\section*{Fragment overlap and the Kohn--Sham peak after charge transfer}

\paragraph{Premises.}
Atomic units are used. After the transfer, two electrons form the Heitler--London singlet
\begin{equation}
\Psi=\frac{f(\mathbf r_1)g(\mathbf r_2)+g(\mathbf r_1)f(\mathbf r_2)}{\sqrt{2(1+S^2)}},\qquad S=\int fg\,d^3r .
\label{eq:hl}
\end{equation}
Here $f$ and $g$ are the positive, normalised ground states of a spherical one-electron donor and acceptor, with potentials $v_D$, $v_A$ and ionisation energies $I_D=a^2/2$, $I_A=b^2/2$:
\begin{equation}
\nabla^2f=2(I_D+v_D)f,\qquad \nabla^2g=2(I_A+v_A)g .
\label{eq:frag}
\end{equation}
On the axis between their centres, $x=0$ and $x=R$, the tails are taken as $f^2\propto e^{-2ax}$ and $g^2\propto e^{2b(x-R)}$. The density $n$ is taken as static and the doubly occupied Kohn--Sham orbital as $\sqrt{n/2}\,e^{-i\varepsilon t}$. The assumption examined is zero overlap, $S=0$.

\paragraph{Statement.}
For $0\le S<1$ and $y=\ln(g/f)$, the Kohn--Sham potential is
\begin{equation}
v_s-\varepsilon=(1-w)(I_D+v_D)+w(I_A+v_A)+P,
\label{eq:vs}
\end{equation}
\begin{equation}
w=\frac{e^y+S}{2(\cosh y+S)},\qquad
P=\frac{(1-S^2)\,|\nabla y|^2}{8(\cosh y+S)^2}.
\label{eq:wp}
\end{equation}
The first two terms of \eqref{eq:vs} form the interpolated level. Apart from the fragment potentials, this level steps by $|I_D-I_A|$ between the formal limits $w=0$ and $w=1$, independent of $S$. On the axis, the excess $P$ above this level peaks where the tails cross, at the height
\begin{equation}
P_0=\frac{(a+b)^2}{8}\,\frac{1-S}{1+S}
=\frac{(a+b)^2}{8}\left[1-2S+\frac{2S^2}{1+S}\right].
\label{eq:peak}
\end{equation}
The first correction to the zero-overlap peak $(a+b)^2/8$ is therefore $-(a+b)^2S/4$.

\paragraph{Proof.}
Integrating $2\Psi^2$ over one electron gives $n=\rho/(1+S^2)$, with
\begin{equation}
\rho=f^2+g^2+2Sfg=2fg(\cosh y+S).
\label{eq:rho}
\end{equation}
The assumption enters here: $S=0$ makes $n$ the sum of the fragment densities. The discarded cross term is the fraction $S/(\cosh y+S)$ of $n$, largest at the crossing $y=0$.

The Kohn--Sham equation gives $v_s-\varepsilon=\nabla^2\sqrt\rho/(2\sqrt\rho)$. Write $\rho=\mathbf u\cdot\mathbf u$ with $\mathbf u=f\mathbf e_1+g\mathbf e_2$, where the constant unit vectors obey $\mathbf e_1\cdot\mathbf e_2=S$. Differentiating twice,
\begin{equation}
v_s-\varepsilon=\frac{\mathbf u\cdot\nabla^2\mathbf u}{2\rho}
+\sum_{k=1}^{3}\frac{\rho\,|\partial_k\mathbf u|^2-(\mathbf u\cdot\partial_k\mathbf u)^2}{2\rho^2}.
\end{equation}
The first numerator is $(f+Sg)\nabla^2f+(g+Sf)\nabla^2g$; with \eqref{eq:frag} it yields the interpolated level, with $w=g(g+Sf)/\rho$. Each numerator in the sum is a Gram determinant, equal to $(1-S^2)f^2g^2(\partial_ky)^2$; with \eqref{eq:rho} the sum yields $P$. As $y$ runs formally from $-\infty$ to $\infty$, $w$ runs from 0 to 1 and $(1-w)I_D+wI_A$ from $I_D$ to $I_A$, which gives the step. On the axis $|\nabla y|=a+b$, so $P$ is largest at $y=0$, which gives \eqref{eq:peak}.

\paragraph{Size in stretched H$_2$.}
For hydrogen $1s$ orbitals $a=b=1$. The step vanishes, the tails cross at the midpoint, and the zero-overlap peak is $1/2$ hartree. In prolate spheroidal coordinates,
\begin{equation}
S=\frac{R^3}{4}\int_1^\infty\! d\mu\int_{-1}^{1}\! d\nu\,(\mu^2-\nu^2)e^{-R\mu}
=e^{-R}\left(1+R+\frac{R^2}{3}\right).
\end{equation}
The first correction is $-S$ hartree:

\begin{center}
\begin{tabular}{cccc}
$R$ (bohr) & first correction (hartree) & $P_0$ (hartree) & peak lowered by (\%)\\
\hline
4 & $-$0.1893 & 0.3409 & 31.8\\
6 & $-$0.0471 & 0.4550 & 9.0\\
8 & $-$0.0102 & 0.4899 & 2.0\\
10 & $-$0.0020 & 0.4980 & 0.4
\end{tabular}
\end{center}

The relative lowering $2S/(1+S)$ decreases with $R$ and is below 1\% beyond 8.88 bohr.

How far must H$_2$ be stretched before the overlap can be neglected? The plot shows the peak height $P_0$ of \eqref{eq:peak} against $R$ for $a=b=1$, together with the zero-overlap value of $1/2$ hartree and the first-order result $1/2-S$. The first-order curve lies below $P_0$ by $S^2/(1+S)$ hartree and joins it well before either comes close to the zero-overlap value, which $P_0$ reaches to within 1\% only at the marked distance of 8.88 bohr.

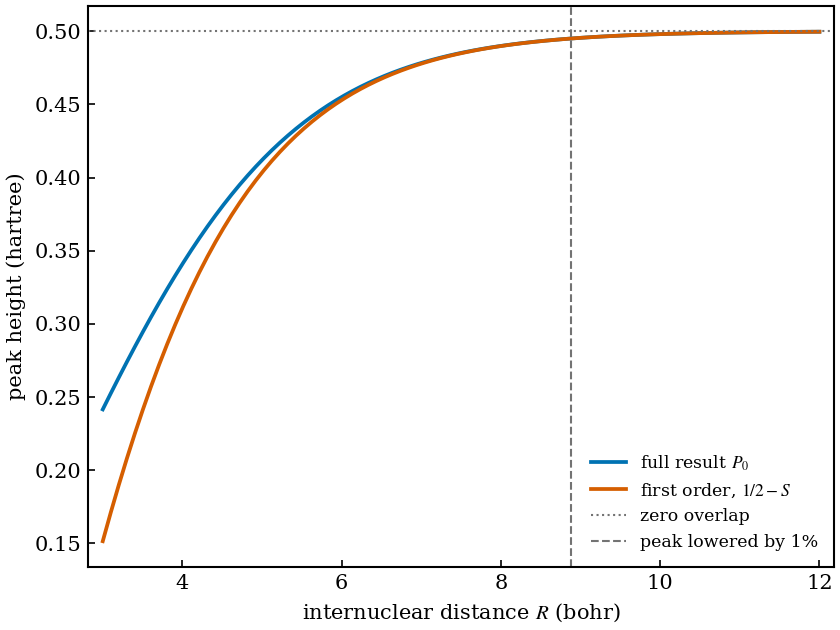

These values belong to the model state \eqref{eq:hl}. Adding an ionic term $\lambda[f(\mathbf r_1)f(\mathbf r_2)+g(\mathbf r_1)g(\mathbf r_2)]$, with small real $\lambda$, to its numerator and renormalising replaces $S$ in \eqref{eq:rho}, and hence in \eqref{eq:peak}, by
\begin{equation}
\sigma=\frac{S(1+\lambda^2)+2\lambda}{1+\lambda^2+2\lambda S}.
\end{equation}
To first order in $S$ and $\lambda$, the H$_2$ peak then shifts by $-(S+2\lambda)$ hartree.